Dear colleague,

The mobility you extract from a short transistor depends on its gate length even if the silicon, its strain and its scattering stay the same. For a nondegenerate channel at low drain bias the extracted value obeys

1/μ_app = 1/μ + 1/μ_B, with μ_B = q L v_T/(2kT) and v_T = √(2kT/(πm)).

Here μ is the mobility of a long channel, L the channel length, m the transport mass, k Boltzmann's constant, T the temperature and q > 0 the elementary charge. The derivation below starts from the motion of the electrons and ends with a model strained-silicon device.

PREMISES AND CONVENTIONS

The source is at x = 0, the drain at x = L, and the channel has width W. The drain is at voltage V > 0 relative to the source, so the electrochemical potentials of the two reservoirs satisfy F_S − F_D = qV. I count the electron flux J, per unit width, as positive from source to drain, and I = qWJ is the magnitude of the current. The premises are these.

(a) The electrons form a sheet in one subband with a parabolic, isotropic in-plane mass m. Strain enters through m and through the valleys that are occupied.

(b) The electrons are nondegenerate, so Boltzmann statistics hold.

(c) The gate holds the band edge flat along the channel. The sheet density at V = 0 is n.

(d) Each reservoir absorbs every electron that reaches it and injects a thermal stream at its own electrochemical potential. V is the voltage between these reservoirs, with the drops in the outer leads removed.

(e) The forward and backward streams each keep a thermal velocity distribution. Over a distance dx, a fraction dx/λ of either stream is scattered into the other, with one constant λ. This defines λ, the mean free path for backscattering.

(f) The bias is low, qV ≪ kT, and I keep terms of first order in V.

The apparent mobility is defined by applying the long-channel formula to the measured current:

I = W q n μ_app V/L.   (1)

STEP 1: THE SPEED OF A ONE-WAY STREAM

In a Boltzmann distribution the velocity component v along x has the weight exp(−mv²/(2kT)). The mean over forward-moving electrons is

v_T = ∫₀^∞ v exp(−mv²/(2kT)) dv / ∫₀^∞ exp(−mv²/(2kT)) dv.

The numerator is kT/m and the denominator is ½√(2πkT/m). Their ratio is

v_T = √(2kT/(πm)).   (2)

The motion across the channel factors out of both integrals. At V = 0 half of the electrons move forward and half backward, so each stream carries the flux n v_T/2 and the net flux is zero.

STEP 2: TWO STREAMS IN THE CHANNEL

Take the equilibrium state at F_D as the reference. Let the forward flux be (n v_T/2)(1 + a₊) and the backward flux (n v_T/2)(1 + a₋). The net flux is

J = (n v_T/2)(a₊ − a₋).   (3)

The source injects a stream larger than the reference by the Boltzmann factor exp(qV/kT). To first order in V this gives a₊(0) = qV/kT. The drain injects the reference stream itself, so a₋(L) = 0.

By premise (e), the forward stream loses a fraction dx/λ of itself in dx and gains the same fraction of the backward stream:

da₊/dx = −(a₊ − a₋)/λ.   (4)

The backward stream changes by −(a₋ − a₊)dx/λ as it advances from x to x − dx. Written as a derivative towards increasing x, this is

da₋/dx = −(a₊ − a₋)/λ.   (5)

The right-hand sides are equal, so the difference d = a₊ − a₋ does not depend on x. This is conservation of current. Both excesses therefore fall linearly with slope −d/λ. In particular, a₋(0) = a₋(L) + dL/λ = dL/λ, and

qV/kT = a₊(0) = d + a₋(0) = d(1 + L/λ).

Hence

d = (qV/kT) λ/(L + λ).   (6)

The full profiles are a₊ = (qV/kT)(L + λ − x)/(L + λ) and a₋ = (qV/kT)(L − x)/(L + λ). They satisfy (4), (5) and both boundary conditions.

Inserting (6) in (3) gives the current:

I = W q n v_T (qV/(2kT)) λ/(L + λ).   (7)

The factor λ/(L + λ) is the transmission of the channel. It tends to 1 as L/λ tends to 0.

STEP 3: THE BALLISTIC MOBILITY

Without backscattering the transmission is 1. Equating (7) with (1) then gives

μ_B = q L v_T/(2kT).   (8)

The 2 in the denominator arises because n counts both streams, while each reservoir fills one of them.

A count of transverse modes confirms the factor. Per unit width, and for each spin and valley, there are √(2mE)/(πħ) forward modes at energy E above the band edge. Each carries the net flux (1/h)∫(f_S − f_D)dE, where f_S and f_D are the occupations injected by source and drain. Let g be the number of equivalent valleys and z = exp((F_D − E_c)/kT), with E_c the band edge. To first order f_S − f_D = (qV/kT) z exp(−E/kT), so

J = (2g/h)(qV/kT) z ∫₀^∞ [√(2mE)/(πħ)] exp(−E/kT) dE.

The density is n = g m kT z/(πħ²). With ∫₀^∞ √E exp(−E/kT) dE = (√π/2)(kT)^(3/2), the ratio becomes J/n = v_T qV/(2kT), which is (7) at transmission 1.

STEP 4: THE LONG-CHANNEL MOBILITY

The mobility μ is defined locally by the drift-diffusion law J = −(nμ/q) dF/dx, where F is the electrochemical potential that corresponds to the local density. Half of the reference density belongs to each stream, so the relative excess of the density is (a₊ + a₋)/2. By Boltzmann statistics, to first order,

F = F_D + kT(a₊ + a₋)/2.

Equations (4) and (5) give dF/dx = −kT d/λ, while (3) gives J = n v_T d/2. The drift-diffusion law then yields

μ = q v_T λ/(2kT).   (9)

Comparing (8) and (9), μ_B/μ = L/λ.

STEP 5: THE APPARENT MOBILITY

Equating (1) and (7) for finite λ gives

μ_app = μ_B λ/(L + λ) = μ L/(L + λ).   (10)

Take the reciprocal of the first form and split the fraction:

1/μ_app = (L + λ)/(λ μ_B) = 1/μ_B + L/(λ μ_B).

Since λ μ_B/L = μ, the last term is 1/μ, and

1/μ_app = 1/μ + 1/μ_B.   (11)

This is the result. It has the form of Matthiessen's rule, but μ_B contains no scattering rate. It expresses the finite flux that the reservoirs can inject.

For L ≫ λ, (10) gives μ_app → μ. For L ≪ λ it gives μ_app → μL/λ = μ_B, which is proportional to L. The proportional law exceeds the full expression by the relative amount L/λ, so a tolerance ε requires L ≤ ελ.

WHAT THIS MEANS FOR YOUR EXTRACTION

From (1) and (10), the resistance between the reservoirs, multiplied by the width, is

W V/I = (L + λ)/(q n μ).   (12)

The channel behaves as if it were longer by λ. The profiles in Step 2 show where the extra voltage goes: F falls by qVL/(L + λ) inside the channel, and by half of the remainder at each end.

Suppose you measure several lengths at the same n, μ and λ, with a lead resistance that does not depend on L. A line through the total resistance against L has the slope 1/(q n μ W), which returns the long-channel μ. Its intercept at L = 0 contains the leads plus the ballistic part λ/(q n μ W). If you subtract this whole intercept from the data of a short device, you remove the ballistic part too and obtain μ instead of μ_app. To obtain μ_app, subtract the lead resistance alone.

A MODEL STRAINED-SILICON TRANSISTOR

Take a gate length of 25 nm at 300 K and a drain bias of 1 mV. The channel length is assumed equal to the gate length. The other model parameters are also assumed: a transport mass of 0.2 free-electron masses, two equivalent occupied valleys, a long-channel mobility of 500 cm²/(V s) and a sheet density of 10¹¹ cm⁻². The results belong to this model.

First, the premises. The density scale is N₂ = 2mkT/(πħ²) = 4.32 × 10¹² cm⁻² for two valleys. Fermi statistics give n = N₂ ln(1 + z), hence z = exp(n/N₂) − 1 = 0.0234. The Boltzmann occupation exceeds the Fermi occupation by a relative amount of at most z, reached at the band edge. The bias ratio is qV/kT = 0.0387. In the expansion of exp(qV/kT) − 1, the first dropped term relative to the one kept is half of this, 0.0193.

Now the transport quantities:

v_T = √(2kT/(πm)) = 1.20 × 10⁵ m/s
μ_B = q L v_T/(2kT) = 582 cm²/(V s)
λ = 2kTμ/(q v_T) = 21.5 nm
μ_app = 1/(1/μ + 1/μ_B) = 269 cm²/(V s)

The apparent mobility is 53.8 % of the long-channel value, although the scattering in the channel is unchanged. By (1), the current per unit width is 0.172 A/m, which is the same number in µA/µm.

How does the apparent mobility pass from the ballistic limit to the long-channel value as the channel gets longer? The plot shows μ_app against L together with μ_B and μ, at a temperature of 300 K, a transport mass of 0.2 free-electron masses and a fixed μ of 500 cm²/(V s). The two limits cross at L = λ = 21.5 nm, where μ_app is half of either, and the curve bends gradually from one to the other.

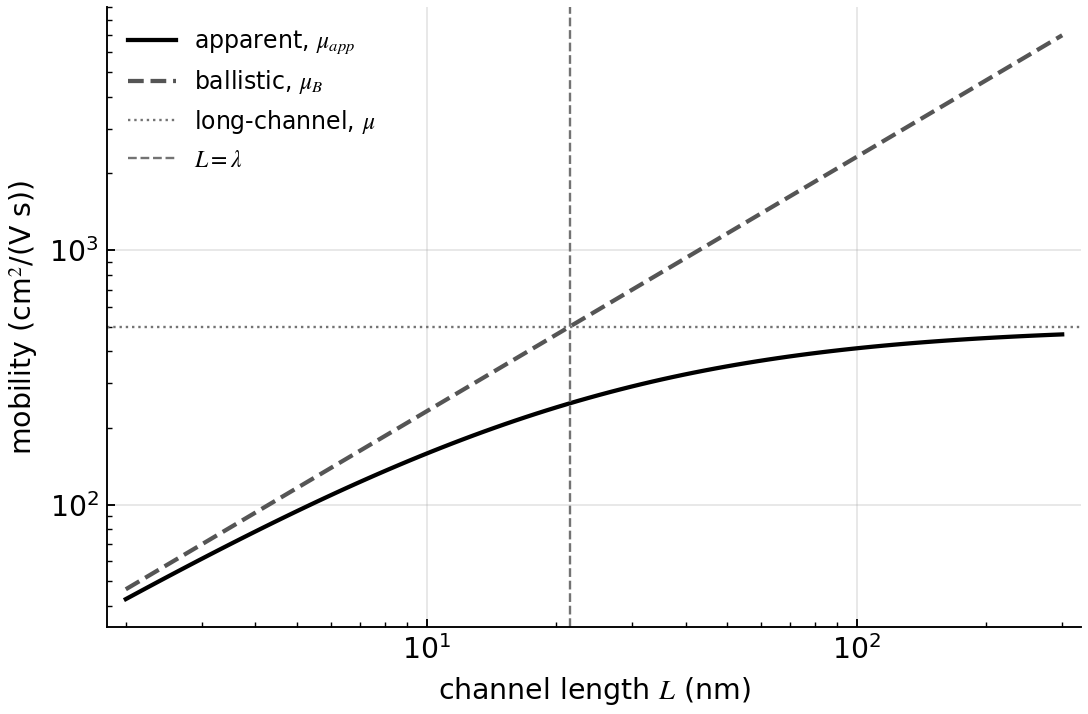

Here λ is shorter than the gate, so the device is not in the range where μ_app is proportional to L. The proportional law would return μ_B, too large by the factor 1 + L/λ = 2.16. The two terms of (11) must both be kept, and together they give an apparent mobility of 269 cm²/(V s) for this 25 nm model device.